# Notes on the minimum resist thickness in a trilayer stack

## Premises and the erosion balance

My stack is 100 nm of ArF resist on a silicon antireflection coating on 200 nm of carbon. I want the resist thickness needed to open the carbon, and how that thickness scales.

Two etches run in sequence. Step 1 opens the silicon layer with the resist as mask; step 2 opens the carbon with the silicon layer as mask. I write $v_{r1},v_{s1}$ for the resist and silicon-layer rates in step 1, and $v_{s2},v_{c2}$ for the silicon-layer and carbon rates in step 2. The selectivities are

$$S_1=\frac{v_{s1}}{v_{r1}},\qquad S_2=\frac{v_{c2}}{v_{s2}},\qquad P=S_1S_2 .$$

An overetch $o$ means that the step lasts $(1+o)$ times its clearing time. The rates are constant, masks lose height from the top, and carbon removed during step 1 earns no credit. Until I say otherwise, resist left after step 1 earns no credit in step 2 either.

I work backwards. Step 2 lasts $(1+o_2)H_c/v_{c2}$, so the silicon layer must be at least

$$H_s^{\min}=\frac{H_c(1+o_2)}{S_2}.$$

Step 1 lasts $(1+o_1)H_s/v_{s1}$ and removes $(1+o_1)H_s/S_1$ of resist. If a resist height $m$ must remain at the end of step 1, then with $H_s=H_s^{\min}$

$$H_r=m+E,\qquad E=\frac{H_c(1+o_1)(1+o_2)}{S_1S_2}.$$

For numbers I use a model with assumed values $S_1=1.5$, $S_2=10$, $o_1=0.2$, $o_2=0.3$ and $m=20$ nm. It gives $H_s^{\min}=26$ nm, $E=20.8$ nm and $H_r=40.8$ nm. These are results of the model, not measured properties of a particular resist.

## Dimensional analysis with five units

With one unit of length and one of time, dimensional analysis would leave several rate ratios free. I can do better. The balance never adds a resist thickness to a carbon thickness, nor a step-1 time to a step-2 time. Each film can therefore have its own length unit, $L_r,L_s,L_c$, and each step its own time unit, $T_1,T_2$:

| quantity | unit |
|---|---|
| $H_r,\ m$ | $L_r$ |
| $H_c$ | $L_c$ |
| $v_{r1}$ | $L_r/T_1$ |
| $v_{s1}$ | $L_s/T_1$ |
| $v_{s2}$ | $L_s/T_2$ |
| $v_{c2}$ | $L_c/T_2$ |

For $m=0$ there are six dimensional quantities and five independent units, hence one group:

$$\frac{H_r}{H_c}\,\frac{v_{s1}}{v_{r1}}\,\frac{v_{c2}}{v_{s2}}=\frac{H_rS_1S_2}{H_c}=f(o_1,o_2).$$

The product $S_1S_2$ thus follows from units alone; the balance supplies $f=(1+o_1)(1+o_2)$. Multiplying all rates of one step by a common factor leaves $H_r$ unchanged.

Each further ingredient brings one further group:

- a resist margin $m$ brings $mP/H_c$;
- a lower bound $H_f$ on the silicon thickness brings $H_fS_2/H_c$;
- resist erosion in step 2, with $S_3=v_{c2}/v_{r2}$, brings $S_3/P$;
- a depth scale $\ell$ for slowing of the carbon etch brings $H_c/\ell$.

## Selectivity product: erosion against margin

The two terms of $H_r$ are equal at

$$P_m=\frac{H_c(1+o_1)(1+o_2)}{m}.$$

**Small $P$.** For $P\ll P_m$ erosion dominates, and

$$H_r=E\left(1+\frac{P}{P_m}\right).$$

The leading law is $H_r\propto 1/P$, and the relative correction is $P/P_m$.

**Large $P$.** For $P\gg P_m$ the margin dominates, and

$$H_r=m\left(1+\frac{P_m}{P}\right).$$

The thickness saturates at $m$. The logarithmic slope joins the two regimes:

$$\frac{\partial\ln H_r}{\partial\ln P}=-\frac{E}{E+m}.$$

It runs from $-1$ to $0$ and equals $-1/2$ at the crossover. In my model $P=15$ and $P_m=15.6$, so I sit just on the erosion side, with slope $-0.510$. Doubling $P$ would lower $H_r$ from 40.8 nm to 30.4 nm, which is less than a halving because the margin stays.

The same equations give the regimes of $m$. For $m\ll E$ the margin is a relative correction $m/E$; for $m\gg E$ erosion is a relative correction $E/m$.

## Overetch

The overetch factor expands without remainder:

$$(1+o_1)(1+o_2)=1+o_1+o_2+o_1o_2 .$$

**Small overetches.** The leading correction is the sum $o_1+o_2$, and the cross term is second order. Here the linear form gives 1.50 and the full product 1.56.

**Large overetches.** I factor out the product instead:

$$(1+o_1)(1+o_2)=o_1o_2\left(1+\frac1{o_1}\right)\left(1+\frac1{o_2}\right).$$

The leading relative corrections are $1/o_1+1/o_2$. For each step the crossover is $o=1$, where the overetch costs as much mask as the clearing time. Both of my overetches lie on the small side.

## A lower bound on the silicon layer

The silicon coating also has an optical task. I represent this by an assumed lower bound $H_f=35$ nm on its thickness. Then

$$H_r=m+\frac{1+o_1}{S_1}\max\!\left(H_f,\ \frac{H_c(1+o_2)}{S_2}\right).$$

The two branches meet at

$$H_c^{*}=\frac{H_fS_2}{1+o_2},\qquad\text{or equivalently}\qquad S_2^{*}=\frac{H_c(1+o_2)}{H_f}.$$

**Thin carbon, $H_c<H_c^{*}$.** The bound fixes the resist thickness. $H_c$, $S_2$ and $o_2$ drop out, and the correction from a finite $H_c$ is zero throughout this branch.

**Thick carbon, $H_c>H_c^{*}$.** The earlier law returns. The erosion term is linear in $H_c$, with relative excess $H_c/H_c^{*}-1$ over its value at the bound.

The model gives $H_c^{*}=269$ nm and $S_2^{*}=7.43$. My carbon is thinner than $H_c^*$, so the bound governs. The resist loss becomes 28 nm and the requirement $H_r=48$ nm.

With and without the lower bound $H_f=35$ nm, the required resist thickness is plotted against the carbon thickness, at fixed $S_1=1.5$, $S_2=10$, $o_1=0.2$, $o_2=0.3$ and $m=20$ nm. The bounded curve is flat up to $H_c^{*}$ and joins the unbounded line beyond it. At my carbon thickness of 200 nm, the bound adds 7.20 nm to the requirement.

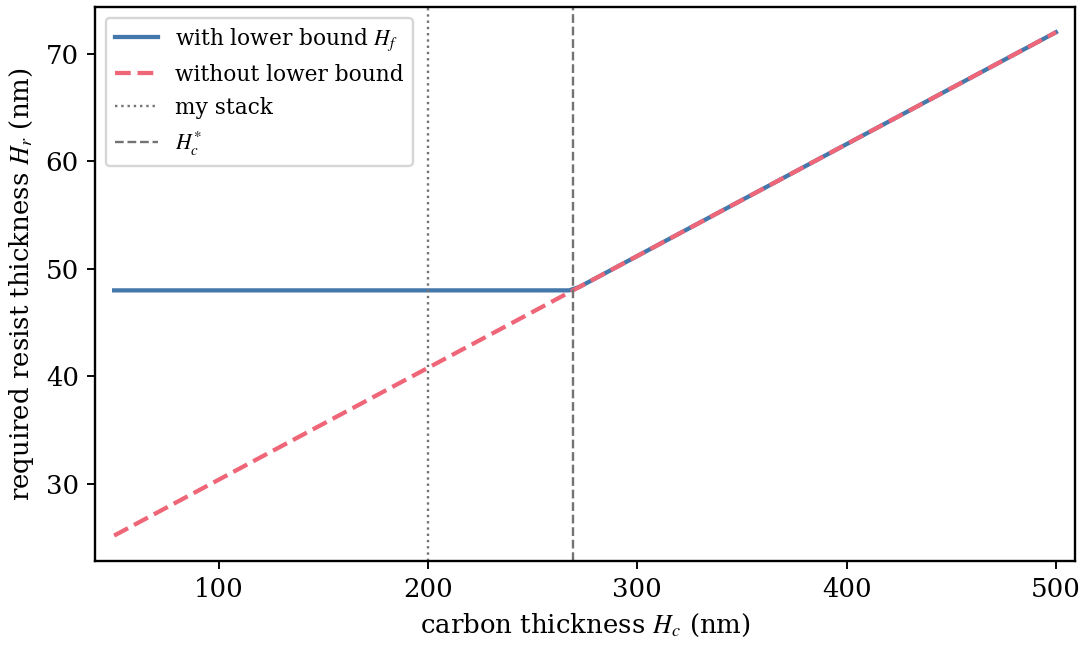

Two consequences follow. Raising $S_2$ from its present value saves no resist. The carbon overetch can rise to

$$o_2^{*}=\frac{H_fS_2}{H_c}-1=0.750$$

before it costs any resist. What still pays is $S_1$: on this branch erosion equals margin at $S_1=H_f(1+o_1)/m=2.10$, above my assumed $S_1$.

## The resist thickness as a budget

Now I fix $H_r$ and ask what it demands. With the silicon layer at its minimum and no lower bound on it, the required product is

$$P_{\rm req}=\frac{H_c(1+o_1)(1+o_2)}{H_r-m}.$$

**Thick resist, $H_r\gg m$.**

$$P_{\rm req}=\frac{H_c(1+o_1)(1+o_2)}{H_r}\left(1+\frac{m}{H_r}+\dots\right).$$

**Thin resist, $H_r\to m$.** The required product diverges as $1/(H_r-m)$. At $H_r=2m$ the margin takes half the film and doubles $P_{\rm req}$ relative to $m=0$; I take this as the crossover.

For 100 nm of resist, $2m$ is 40 nm, so the film is on the thick side. The full expression gives $P_{\rm req}=3.90$, and the expansion through first order gives 3.74.

If $H_r$, $H_c$ and $m$ all shrink by one factor, $P_{\rm req}$ stays put. If $H_r$ and $H_c$ shrink while $m$ stays, $P_{\rm req}$ rises. A fixed margin therefore breaks the scale invariance.

With the silicon bound active, the budget sets a minimum for $S_1$ by itself: $S_1\ge H_f(1+o_1)/(H_r-m)=0.525$. The model meets it.

## Is the silicon layer worth having?

I now drop the no-credit premise. A resist height $r$ left after step 1 shields the silicon layer in step 2 for a time $r/v_{r2}$. The silicon thickness then needed is

$$H_s=\frac{H_c(1+o_2)-rS_3}{S_2},\qquad 0\le r\le\frac{H_c(1+o_2)}{S_3}.$$

With no lower bound on $H_s$, the total resist is

$$H_r(r)=r+\frac{(1+o_1)H_s}{S_1}=E+r(1-q),\qquad q=\frac{(1+o_1)S_3}{S_1S_2}.$$

This is linear in $r$, so for $m=0$ the minimum lies at an end of the interval.

- **$q<1$:** the best choice is $r=0$, and $H_r=E$. The trilayer formula is a true minimum even when leftover resist may help.
- **$q>1$:** the best choice is the upper end, where $H_s=0$ and $H_r=H_c(1+o_2)/S_3$. The silicon layer then costs more resist than it saves.

The ratio of the two end values is $q$ itself, so $1/q$ is the factor by which the silicon layer thins the resist. The crossover is $P=(1+o_1)S_3$.

With an assumed $S_3=1$, I find $q=0.0800$. Without a silicon layer the carbon would need 260 nm of resist, more than the 100 nm available.

For a required margin and $q<1$, the best choice is $r=m$, provided $m$ lies in the allowed interval. Then

$$H_r=E+m(1-q).$$

The credit trims the requirement by $qm=1.60$ nm, to 39.2 nm. The formula $H_r=E+m$ is its limit for $q\to0$, and it holds at any $q$ if the silicon layer is sized without the credit.

Credit also shifts the carbon limit. With $H_s=H_f$ and the full 100 nm film, a height $r=72$ nm survives step 1. Solving the equation for $H_s$ gives

$$H_c^{\max}=\frac{H_fS_2+rS_3}{1+o_2}=325\ \text{nm},$$

compared with $H_c^{*}=269$ nm without credit.

## Carbon that etches more slowly with depth

From here on I return to the no-credit premise. To test the linear law in $H_c$, I let the carbon rate fall with depth $z$ as

$$v_{c2}(z)=\frac{v_{c2}(0)}{1+z/\ell},$$

and define $S_2$ with the rate at $z=0$. The clearing time is

$$t_c=\int_0^{H_c}\frac{1+z/\ell}{v_{c2}(0)}\,dz=\frac{H_c}{v_{c2}(0)}\left(1+\frac{H_c}{2\ell}\right).$$

The silicon layer erodes throughout this time at $v_{s2}$. Hence both $H_s^{\min}$ and $E$ gain the factor $1+H_c/(2\ell)$.

**Shallow, $H_c\ll2\ell$.** The law is linear in $H_c$, with relative correction $H_c/(2\ell)$.

**Deep, $H_c\gg2\ell$.** The law becomes quadratic,

$$E\to\frac{H_c^2(1+o_1)(1+o_2)}{2\ell S_1S_2},$$

with relative correction $2\ell/H_c$. The crossover is $H_c=2\ell$.

For an assumed $\ell=1000$ nm the factor is 1.10. The minimum silicon thickness rises to 28.6 nm, still below $H_f$. The resist requirement of the bounded stack is therefore unchanged.

The inverse question has a square-root answer. If constant rates allow a carbon thickness $X$, the slowed etch allows

$$H_c=\ell\left(\sqrt{1+\frac{2X}{\ell}}-1\right)=X-\frac{X^2}{2\ell}+\dots\qquad(X\ll\ell),$$

and $H_c\to\sqrt{2\ell X}$ for $X\gg\ell$. For the silicon bound, $X=H_c^{*}$, and the crossover moves from 269 nm to 240 nm.

For a silicon layer free to grow, the resist budget sets

$$X=\frac{(H_r-m)P}{(1+o_1)(1+o_2)}=769\ \text{nm},$$

which slowing reduces to 593 nm. Doubling the resist allowance $H_r-m$ doubles the carbon thickness in the shallow regime, but multiplies it by $\sqrt2$ in the deep one.

## Both selectivities low by a fraction $\delta$

If $S_1$ and $S_2$ both fall by a fraction $\delta$ and the silicon layer is resized to its new minimum, erosion becomes

$$\frac{E}{(1-\delta)^2}=E\,(1+2\delta+3\delta^2+\dots).$$

For an assumed $\delta=0.1$ the factor is 1.23; the first-order form gives 1.20. As $\delta\to1$ the need diverges as $(1-\delta)^{-2}$.

With the silicon layer held at $H_f$, the resist loss grows by $1/(1-\delta)$, one power fewer. This holds while the silicon mask survives step 2. Including the slowing with depth, the condition is

$$\delta\le1-\frac{S_2^{*}}{S_2}\left(1+\frac{H_c}{2\ell}\right)=0.183.$$

Beyond that value the silicon layer must be thicker, and the second power returns.

## Numbers for the stack

| case | silicon layer (nm) | required resist (nm) |
|---|---|---|
| minimum silicon, constant rates | 26 | 40.8 |
| minimum silicon, slowing with depth | 28.6 | 42.9 |
| silicon at its lower bound | 35 | 48 |
| lower bound, slowing, both selectivities low by $\delta$ | 35 | 51.1 |

In the last case step 2 consumes 31.8 nm of the silicon layer, less than its thickness. The 100 nm resist meets the requirement in all four cases. In the last one, 68.9 nm of resist remains after step 1.

The crossovers locate the stack. Its carbon is below $H_c^{*}$, so the silicon bound sets the resist need. Opening the silicon layer costs 28 nm of resist, against 260 nm needed without the layer, so the layer earns its place. Within these premises, lowering the required resist thickness calls for a higher $S_1$, a smaller $o_1$, a smaller margin or a lower silicon bound; a higher $S_2$ helps once the bound has been lowered below $H_s^{\min}$.